# Appendix: Limits and scaling of oxygen supply in planar silicon oxidation

## 1. Premises and the supply coefficient

A planar oxide of thickness $x$ covers silicon. Oxygen crosses a gas layer, dissolves as intact molecules, diffuses through the oxide and reacts at the silicon interface. Fluxes $F$ count molecules per area and time and are positive toward the silicon. The gas is ideal, and its layer has the uniform temperature $T$ of the wafer. The subscripts G and S denote the bulk gas and the gas at the oxide surface, so that

$$C_G=\frac{p_G}{k_BT},\qquad C_S=\frac{p_S}{k_BT}.$$

Henry's law with a coefficient $H$ relates the dissolved concentration $C_0$ just inside the oxide to $p_S$. The saturation value $C^*$ belongs to the bulk pressure:

$$C_0=Hp_S,\qquad C^*=Hp_G .$$

A linear transport law for the gas then gives

$$F=h_g(C_G-C_S)=\frac{h_g}{Hk_BT}(C^*-C_0)=h(C^*-C_0),\qquad h=\frac{h_g}{Hk_BT}.$$

The pure number $\kappa=Hk_BT=C_0/C_S$ is the partition ratio between oxide and gas. The coefficients $h$ and $h_g$ are both velocities, but $h$ multiplies a concentration difference expressed in the oxide.

With diffusivity $D$, interface concentration $C_i$ and first-order rate constant $k_s$, the steady state requires

$$F=h(C^*-C_0)=\frac{D}{x}(C_0-C_i)=k_sC_i .$$

Dividing each flux by its coefficient and adding the concentration differences gives

$$F=\frac{C^*}{1/h+x/D+1/k_s}.$$

The relative shortfall of the surface from saturation is therefore

$$s=\frac{C^*-C_0}{C^*}=\frac{F}{hC^*}=\frac{1/h}{1/h+x/D+1/k_s}\le\frac{k_s}{k_s+h},$$

with equality at $x=0$. If $h\gg k_s$, the surface is close to saturation at every thickness. At a given thickness $x>0$, the condition $h\gg D/x$ also suffices, since $s<D/(hx)$ there.

## 2. Dimensional analysis

Take molecule number, length, time and mass as independent dimensions. The eight quantities $F,p_G,H,k_BT,h_g,D,k_s,x$ have a dimension matrix of rank 4, which leaves four independent groups:

$$\varphi=\frac{F}{k_sHp_G},\qquad \xi=\frac{k_sx}{D},\qquad \kappa=Hk_BT,\qquad \frac{k_s}{h_g}.$$

The flux equations combine the last two into one product,

$$\varepsilon=\kappa\frac{k_s}{h_g}=\frac{k_s}{h},$$

and the whole steady state becomes

$$\varphi=\frac{C_i}{C^*}=\frac{1}{1+\varepsilon+\xi},\qquad s=\frac{\varepsilon}{1+\varepsilon+\xi}.$$

The terms $1$, $\varepsilon$ and $\xi$ are the resistances of reaction, gas and oxide, measured in units of $1/k_s$. Three limits of the flux follow by factoring out the largest term and expanding to first order.

| Largest resistance | Condition | Flux with leading correction |
|---|---|---|
| Reaction | $\varepsilon+\xi\ll1$ | $k_sC^*[1-(\varepsilon+\xi)]$ |
| Oxide diffusion | $\xi\gg1+\varepsilon$ | $(DC^*/x)[1-(1+\varepsilon)/\xi]$ |
| Gas transport | $\varepsilon\gg1+\xi$ | $h_gC_G[1-(1+\xi)/\varepsilon]$ |

The last line uses $hC^*=h_gC_G$, from which $H$ has cancelled.

## 3. Regimes of each parameter

For each parameter, the other two resistances are grouped into a constant:

$$Q=\frac1{k_s}+\frac xD,\qquad G=\frac1h+\frac xD,\qquad S=\frac1{k_s}+\frac1h .$$

The shortfall can then be written in three equivalent ways,

$$s=\frac1{1+hQ}=\frac{k_s}{h(1+k_sG)}=\frac{1}{h(S+x/D)},$$

and a geometric expansion of each form gives its two ends.

| Parameter varied | $s$, small parameter | $s$, large parameter | Crossover |
|---|---|---|---|
| $h$ | $1-hQ$ | $\dfrac1{hQ}\left(1-\dfrac1{hQ}\right)$ | $h=1/Q$ |
| $k_s$ | $\dfrac{k_s}{h}(1-k_sG)$ | $\dfrac1{hG}\left(1-\dfrac1{k_sG}\right)$ | $k_s=1/G$ |
| $x$ | $\dfrac1{hS}\left(1-\dfrac{x}{DS}\right)$ | $\dfrac{D}{hx}\left(1-\dfrac{DS}{x}\right)$ | $x=DS$ |

At the first crossover $s=1/2$. At the second, $s$ is half of its plateau at large $k_s$. At the third, it is half of its value on bare silicon. The diffusivity enters through $x/D$, so small $D$ corresponds to the large-$x$ column and large $D$ to the small-$x$ column, with the crossover at $D=x/S$.

**Gas coefficient.** At fixed $\kappa$, $h$ is proportional to $h_g$. The first line of the table therefore applies to $h_g$ as well, with its crossover at $h_g=\kappa/Q$.

**Solubility.** Henry's coefficient raises $C^*$ and lowers $h$. Its net effect on the flux is

$$F=\frac{Hp_G}{Q+Hk_BT/h_g}.$$

For small and large $H$ this becomes, respectively,

$$F\simeq\frac{Hp_G}{Q}\left(1-\frac{Hk_BT}{h_gQ}\right),\qquad F\simeq\frac{h_gp_G}{k_BT}\left(1-\frac{h_gQ}{Hk_BT}\right).$$

The crossover lies at $H_\times=h_gQ/(k_BT)$. For $H\ll H_\times$ the flux is, to leading order, proportional to $H$. For $H\gg H_\times$ it approaches the gas-limited value $h_gp_G/(k_BT)$, which does not depend on $H$.

**Oxygen pressure.** With $h_g$, $H$, $D$ and $k_s$ independent of $p_G$, the flux is proportional to $p_G$ and $s$ does not depend on it. There is no crossover in $p_G$ under these premises.

**Temperature.** Let $k_s\propto e^{-E/k_BT}$, with $H$ and $h_g$ held fixed. Then

$$\frac{d\ln\varepsilon}{d\ln T}=1+\frac{E}{k_BT}.$$

For $k_BT\ll E$ the activated term dominates and the partition ratio contributes the correction 1. For $k_BT\gg E$ the slope tends to 1, with the correction $E/(k_BT)$. The two terms are equal at $k_BT=E$.

## 4. Gas layer and dilution

To give $h_g$ a definite meaning, let oxygen diffuse through stagnant nitrogen across a layer of thickness $\delta$ at uniform total pressure $P$. The nitrogen is taken as inert, so its net flux is zero. With oxygen mole fraction $y$, total concentration $c_t=P/(k_BT)$, binary diffusivity $D_g$ and coordinate $z$ pointing toward the wafer,

$$F=yF-c_tD_g\frac{dy}{dz}.$$

Separating variables and integrating across the layer gives

$$F=\frac{c_tD_g}{\delta}\ln\frac{1-y_S}{1-y_G}.$$

For $y_G\ll1$ this reduces to the linear law with $h_g=D_g/\delta$, which is the definition used from here on. At any fixed $y_G<1$, a small difference $y_G-y_S$ gives a linear law whose coefficient is larger by the factor $1/(1-y_G)$. To first order in $\varepsilon$, the shortfall is then

$$s\simeq\frac{\varepsilon(1-y_G)}{1+\xi}.$$

The bound of Section 1 survives at finite dilution. Since $1/(1-y)\ge1$, the logarithm is at least $y_G-y_S$, so for a given $C_0$ the gas supplies at least the flux of the dilute law. This supply falls with $C_0$, while the demand $C_0/Q$ rises with it. The balance therefore moves to a higher $C_0$ and a smaller $s$. If the layer contains oxygen alone at uniform pressure and temperature, then $C_S=C_G$ and $s=0$.

For dilute gases at fixed temperature, kinetic theory gives $D_g\propto1/P$. At fixed $\delta$, $T$ and $p_G$, and with $y_G\ll1$, it follows that $\varepsilon\propto P$. Diluting the same oxygen pressure with more nitrogen thus raises the gas resistance in proportion to the total pressure.

## 5. Growth time

Let $N_1$ be the number of oxygen molecules incorporated per volume of oxide, so that $N_1\,dx/dt=F$. The ratio of the diffusion time $x^2/D$ to the growth time $x/(dx/dt)$ is

$$\frac{xF}{DN_1}=\frac{C^*}{N_1}\,\frac{\xi}{1+\varepsilon+\xi}<\frac{C^*}{N_1}.$$

A small $C^*/N_1$ therefore separates the two time scales and supports the use of the steady flux during growth. With $x=0$ at $t=0$, integration gives

$$t=\frac{N_1}{C^*}\left[x\left(\frac1{k_s}+\frac1h\right)+\frac{x^2}{2D}\right].$$

This is the linear-parabolic law $x^2+Ax=Bt$ with $A=2D(1/k_s+1/h)$ and $B=2DC^*/N_1$. Only $A$ contains $h$. The time added by the gas resistance is

$$\Delta t=\frac{N_1x}{hC^*}=\frac{N_1x}{h_gC_G},$$

which is independent of $H$.

In terms of $\tau=k_s^2C^*t/(N_1D)$ and $a=1+\varepsilon$, the thickness is

$$\xi=\sqrt{a^2+2\tau}-a .$$

Its early and late forms are

$$\xi\simeq\frac{\tau}{a}-\frac{\tau^2}{2a^3}\quad(\tau\ll a^2),\qquad \xi\simeq\sqrt{2\tau}-a+\frac{a^2}{2\sqrt{2\tau}}\quad(\tau\gg a^2).$$

The leading forms $\tau/a$ and $\sqrt{2\tau}$ meet at $\tau_\times=2a^2$, where the full solution is $\xi=(\sqrt5-1)a$.

## 6. Numbers for a rapid thermal chamber

The wafer is at 1050 °C and the oxygen partial pressure is 10 Torr. All other physical parameters are assumed and define a model system:

- total pressure, with nitrogen as the balance: 760 Torr
- gas diffusivity $D_g$: 2.5 cm²/s
- gas layer thickness $\delta$: 1 cm
- Henry coefficient $H$: 5 × 10¹⁷ m⁻³ Pa⁻¹
- oxide diffusivity $D$: 10⁻⁸ cm²/s
- reaction constant $k_s$: 2 × 10⁻³ cm/s
- incorporated density $N_1$: 2.2 × 10²² cm⁻³
- oxide thickness $x$: 5 nm
- activation energy $E$ of $k_s$: 2 eV

The formulas above then give the following values. Entries for $s$, the flux and the times use the dilute law unless stated otherwise.

| Quantity | Value |
|---|---|
| Oxygen mole fraction $y_G$ | 0.0132 |
| Partition ratio $\kappa$ | 0.00913 |
| Gas coefficient $h_g$ | 2.50 cm/s |
| Coefficient $h$ in oxide terms | 274 cm/s |
| Saturation concentration $C^*$ | 6.67 × 10¹⁴ cm⁻³ |
| $\varepsilon=k_s/h$ | 7.31 × 10⁻⁶ |
| $\xi=k_sx/D$ | 0.100 |
| Shortfall $s$ | 6.64 × 10⁻⁶ |
| Shortfall with finite dilution, first order in $\varepsilon$ | 6.56 × 10⁻⁶ |
| Upper bound $k_s/(k_s+h)$ | 7.31 × 10⁻⁶ |
| Flux $F$ | 1.21 × 10¹² cm⁻² s⁻¹ |
| Growth rate $F/N_1$ | 5.51 × 10⁻⁴ nm/s |
| Gas-limited growth rate $h_gC_G/N_1$ | 82.9 nm/s |
| Time to grow $x$ from bare silicon | 8660 s |
| Part of that time due to the gas, $\Delta t$ | 0.0603 s |
| $C^*/N_1$ | 3.03 × 10⁻⁸ |

Because $\kappa<1$, the coefficient $h$ exceeds $h_g$. The model surface is within one part in ten thousand of saturation, and the reaction is the largest of the three resistances.

The crossovers, each found by varying one parameter from this operating point, are:

- **Gas coefficient:** $s=1/2$ requires $h_g=\kappa/Q=$ 1.66 × 10⁻⁵ cm/s.
- **Solubility:** $H_\times=$ 7.53 × 10²² m⁻³ Pa⁻¹, which is 1.51 × 10⁵ times the assumed $H$.
- **Reaction constant:** $k_s=1/G=$ 0.0200 cm/s.
- **Thickness:** $x=DS=$ 50.0 nm, above the assumed thickness.
- **Oxide diffusivity:** $D=x/S=$ 1.00 × 10⁻⁹ cm²/s.
- **Time:** the early and late growth laws meet at 1.65 × 10⁵ s.

The temperature slope $d\ln\varepsilon/d\ln T$ is 18.5, so the activated term exceeds the contribution of the partition ratio.

A tolerance $\eta$ on the shortfall turns the condition $h\gg k_s$ into a number. The requirement $s\le\eta$ at every thickness is equivalent to

$$\frac{h}{k_s}\ge\frac{1-\eta}{\eta},\qquad h_g\ge\frac{1-\eta}{\eta}\,k_sHk_BT .$$

For $\eta=$ 0.01 the ratio $h/k_s$ must reach 99.0, which corresponds to $h_g=$ 0.00181 cm/s. The model value of $h_g$ meets this requirement.

The shortfall $s$ from the dilute law is plotted against $h_g$ for bare silicon and two oxide thicknesses, with the temperature, $H$, $D$ and $k_s$ fixed at their values in the model system. Each curve leaves its plateau near $s=1$ and then falls as $1/h_g$, and a thicker oxide lowers $s$ at every $h_g$. Bare silicon therefore sets the requirement: its curve crosses the tolerance at $h_g=$ 0.00181 cm/s, far below the model value.

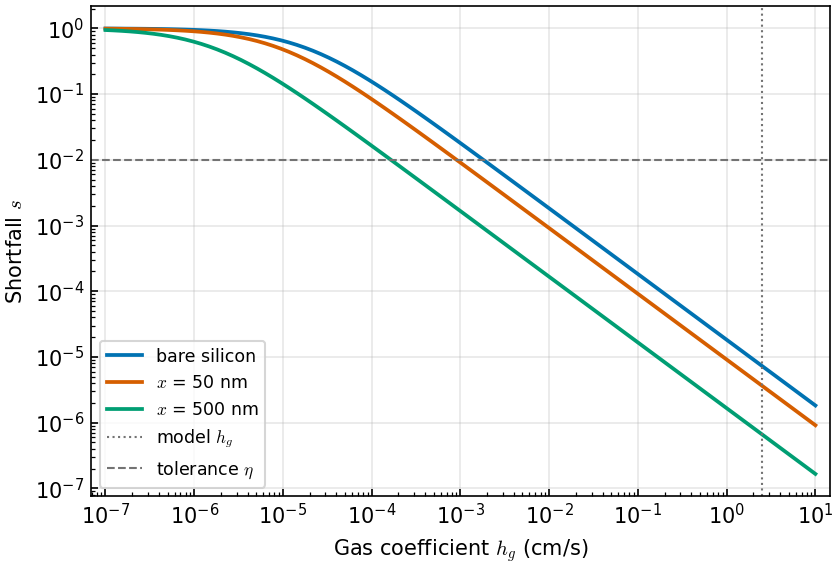

